**Passivation front and breakthrough time in a gas line**

**Statement**

A dilute reactive gas enters a clean tube whose wall binds it irreversibly. In the limit of fast uptake, the wall is saturated behind a sharp front and unreacted ahead of it. The front moves at the speed

v = u / [1 + 4Γ/(d c₀)],

and the inlet concentration reaches the end of a line of length L at the breakthrough time

t_B = (L/u) [1 + 4Γ/(d c₀)].

Here u is the gas speed, d the inner diameter, c₀ the number of reactive molecules per gas volume at the inlet, and Γ the number of molecules that unit wall area can bind.

For a finite uptake coefficient the front has a finite width, and t_B keeps a precise meaning: it is the time integral of the missing fraction 1 − c/c₀ at the outlet.

**Conventions**

The coordinate x runs along the tube from the inlet at x = 0 to the outlet at x = L. Time t starts when the reactive gas is switched on at the inlet. The concentration c(x,t) counts molecules per volume. The loading θ(x,t) is the bound fraction of the wall capacity, so θ = 0 is a fresh wall and θ = 1 a saturated one.

Γ refers to the geometric inner area πdL; any roughness is contained in its value. It counts molecules removed from the gas. If each F₂ molecule leaves two fluorine atoms on the wall, Γ is therefore half the number of bound fluorine atoms per area. For HCl, Γ counts HCl molecules. The symbol ln is the natural logarithm.

**Premises**

1. The tube is straight and circular, with constant d. Temperature, pressure and gas speed u are constant along it. The gas is taken as so dilute that its removal leaves u unchanged.

2. The concentration is uniform over each cross-section, and the gas moves as a plug. Diffusion along the axis is left out.

3. Uptake is irreversible and follows

Γ ∂θ/∂t = k c (1 − θ),   (1)

with a constant effective coefficient k > 0, which has the dimension of a speed. There is no other source or sink of the reactive gas.

4. At t = 0 the tube holds carrier gas alone and its wall is fresh: c = 0 and θ = 0 for x > 0. From then on c = c₀ at x = 0.

5. Fast uptake means the limit k → ∞ with u, d, c₀, Γ and L held fixed.

**Proof**

**Step 1. Balance on a slice of tube.** A slice of length dx has the gas volume (πd²/4) dx and the wall area πd dx. Its gas content changes through inflow, outflow and binding:

(πd²/4) dx ∂c/∂t = (πd²/4) u [c(x,t) − c(x+dx,t)] − πd dx Γ ∂θ/∂t.

Division by (πd²/4) dx and the limit dx → 0 give

∂c/∂t + u ∂c/∂x = −(4Γ/d) ∂θ/∂t.   (2)

The factor 4/d is the ratio of wall area to gas volume in a circular tube.

**Step 2. Time counted from the arrival of the gas.** Let s = t − x/u. The first gas from the inlet reaches x at s = 0. For s < 0 the gas at x was in the tube from the start, so c = 0 there and, by (1), θ = 0.

For s > 0, a derivative along x at fixed s is

(∂c/∂x)ₛ = ∂c/∂x + (1/u) ∂c/∂t,

because t = s + x/u. The left side of (2) is thus u (∂c/∂x)ₛ. At fixed x, the derivatives with respect to t and s are equal.

Define the dimensionless variables

y = c/c₀,   w = 1 − θ,   ξ = 4kx/(du),   τ = k c₀ s/Γ.

Inserting (1) into (2) gives the first of the following equations, and (1) itself gives the second:

∂y/∂ξ = −y w,   ∂w/∂τ = −y w.   (3)

The inlet condition is y = 1 at ξ = 0. The uptake rate in (1) is finite, so θ cannot jump when the gas arrives. Hence w = 1 at τ = 0.

**Step 3. Solution for finite k.** The right sides of (3) are equal, so ∂y/∂ξ = ∂w/∂τ. On the quadrant ξ ≥ 0, τ ≥ 0 this is the condition for a function φ(ξ,τ) to exist with

y = ∂φ/∂τ,   w = ∂φ/∂ξ,   φ(0,0) = 0.

In terms of φ, equation (3) reads

∂²φ/∂ξ∂τ = −(∂φ/∂ξ)(∂φ/∂τ).

Let g = exp(φ). Then

∂²g/∂ξ∂τ = g [∂²φ/∂ξ∂τ + (∂φ/∂ξ)(∂φ/∂τ)] = 0,

so g is the sum of a function of ξ and a function of τ. The conditions on the edges fix both functions. At ξ = 0, ∂φ/∂τ = 1 gives g = exp(τ). At τ = 0, ∂φ/∂ξ = 1 gives g = exp(ξ). Therefore

g = exp(τ) + exp(ξ) − 1.

Differentiating φ = ln g yields

c/c₀ = exp(τ) / [exp(τ) + exp(ξ) − 1],
1 − θ = exp(ξ) / [exp(τ) + exp(ξ) − 1].   (4)

These expressions hold for t ≥ x/u. Before that time c = 0 and θ = 0.

**Step 4. Limit of fast uptake.** From the definitions of τ and ξ,

τ − ξ = (k c₀/Γ) [t − x/u − 4Γx/(d c₀ u)]
      = (k c₀/Γ) [t − t*(x)],   (5)

where

t*(x) = (x/u) [1 + 4Γ/(d c₀)].

Rewrite (4) as

c/c₀ = 1 / [1 + exp(ξ − τ) − exp(−τ)],
1 − θ = 1 / [1 + exp(τ − ξ) − exp(−ξ)].

Fix x > 0 and let k → ∞.

- If t > t*(x), then τ → ∞ and τ − ξ → ∞. Hence c → c₀ and θ → 1.
- If x/u < t < t*(x), then ξ − τ → ∞ and ξ → ∞. Hence c → 0 and θ → 0.
- If t < x/u, then c = 0 and θ = 0 by Step 2.

The limiting profile has a single front, which passes x at t = t*(x). Solving t = t*(x) for x gives the front position x = vt, with

v = u / [1 + 4Γ/(d c₀)].

Setting x = L gives t_B = t*(L) = L/v. This proves the statement for fast uptake.

**Step 5. Check by counting molecules.** Let the front stand at X after time t. The inlet has supplied (πd²/4) u c₀ t molecules. In the sharp-front limit, the gas behind the front contains (πd²/4) X c₀ molecules and the wall behind it has bound πd X Γ. Ahead of the front there are none. Thus

(πd²/4) u c₀ t = (πd²/4) X c₀ + πd X Γ.

Division by (πd²/4) c₀ gives ut = X [1 + 4Γ/(d c₀)], the same front speed as in Step 4.

**Meaning of t_B at finite k**

At the outlet ξ has the value

N = 4kL/(du).

Let a = exp(N) − 1. From (4), the missing fraction after the first gas has arrived is 1 − c/c₀ = a/[exp(τ) + a]. Its integral is

∫₀^∞ a/[exp(τ) + a] dτ = [−ln(1 + a exp(−τ))]₀^∞ = ln(1 + a) = N.

Before the first arrival the missing fraction is 1 for the duration L/u. Since dt = [Γ/(k c₀)] dτ at fixed x,

∫₀^∞ [1 − c(L,t)/c₀] dt = L/u + [Γ/(k c₀)] N
                        = (L/u) [1 + 4Γ/(d c₀)] = t_B.   (6)

The coefficient k cancels. Under premises 1 to 4, a slower uptake broadens the outlet curve and leaves this integral unchanged.

**Time to reach a chosen reading**

Let f be a fraction of the inlet concentration, with exp(−N) ≤ f < 1. Setting c/c₀ = f in (4) gives

exp(τ) = [f/(1 − f)] [exp(N) − 1].

The outlet therefore reaches f c₀ at

t_f = L/u + [Γ/(k c₀)] {ln[f/(1 − f)] + ln[exp(N) − 1]}.   (7)

The lower bound on f ensures τ ≥ 0. For f = 1/10 and f = 9/10, both within this range, subtraction gives the rise time

Δt = 2 [Γ/(k c₀)] ln 9.   (8)

This rise time does not depend on L, while t_B is proportional to L. The ratio Δt/t_B consequently falls as 1/L when the line is made longer at fixed u, d, c₀, Γ and k.

**Consequences for a line of given flow**

The volume flow Q, taken at the temperature and pressure of the line, is Q = πd²u/4. Substitution for u gives

t_B = πd²L/(4Q) + πdLΓ/(Q c₀).   (9)

The first term is the time to replace the gas in the tube. The second is the time to supply the molecules that the wall binds. At fixed Q, the wall term is proportional to the diameter and inversely proportional to the inlet concentration.

Seasoning reduces the wall term. Suppose the wall starts with a uniform loading θ₀ < 1, and write

θ = θ₀ + (1 − θ₀) θ′,   Γ′ = (1 − θ₀) Γ,   k′ = (1 − θ₀) k.

Then Γ ∂θ/∂t = Γ′ ∂θ′/∂t, and (1) becomes Γ′ ∂θ′/∂t = k′ c (1 − θ′). Equation (2) keeps its form with Γ′ and θ′, while θ′ starts at zero. The derivation applies unchanged, so that

t_B = (L/u) [1 + 4(1 − θ₀)Γ/(d c₀)].   (10)

For a wall with θ₀ = 1, equation (1) gives no uptake. Equation (2) then carries the inlet concentration to the outlet after L/u.

**Numerical illustration: HCl calibration gas in a steel detector line**

A model steel line connects a calibration inlet to a detector. The gas contains 1 ppm HCl by mole in an inert carrier. The line is at 298 K and 100 kPa, has an inner diameter of 4 mm and a length of 10 m, and carries 20 cm³/s at these conditions. The wall starts fresh. Its capacity is assumed to be Γ = 10¹⁵ cm⁻², and its effective uptake coefficient is assumed to be k = 1 cm/s. The times below are results of this model.

For an ideal gas, c₀ is the mole fraction times p/(k_B T), where p is the pressure, T the temperature and k_B the Boltzmann constant:

c₀ = 2.43 × 10¹³ cm⁻³.

The flow gives the gas speed and the transit time:

u = 4Q/(πd²) = 1.59 m/s,
L/u = 6.28 s.

The ratio of wall capacity to gas content is

4Γ/(d c₀) = 411.

Hence the front speed and breakthrough time are

v = 3.86 mm/s,
t_B = 2590 s, or 43.2 minutes.

For the assumed k, N = 62.8. Equation (7) places the outlet at one tenth of the inlet concentration after 2500 s and at nine tenths after 2680 s. The rise time is 181 s, less than one tenth of t_B.

How does a slower uptake change the concentration that reaches the detector? The plot shows c(L,t)/c₀ from (4) around the breakthrough time for three values of k, with d = 4 mm, L = 10 m, Q = 20 cm³/s, 1 ppm HCl and Γ = 10¹⁵ cm⁻² held fixed at the temperature and pressure above. A smaller k makes the rise broader, while all three curves pass close to half the inlet concentration at the same t_B.

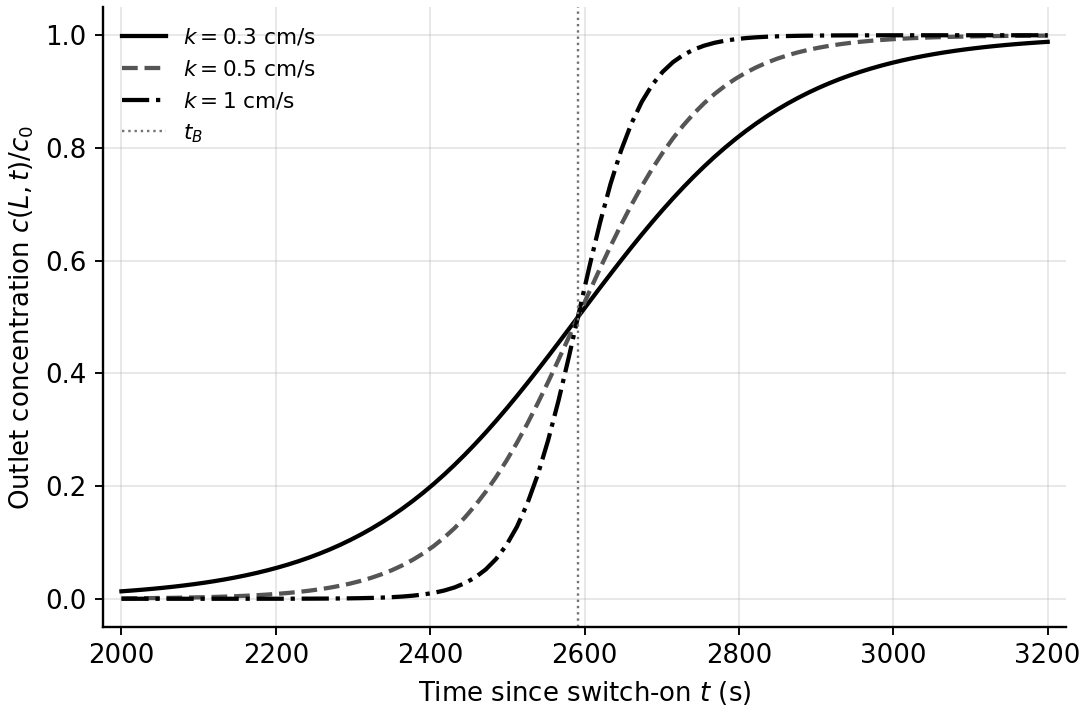

A detector at the outlet therefore reads less than one tenth of the inlet concentration until 41.7 minutes after the gas is switched on, although the inlet receives the full concentration throughout. In this model, a calibration reading taken after one gas transit time would mistake uptake by the line for a low detector response.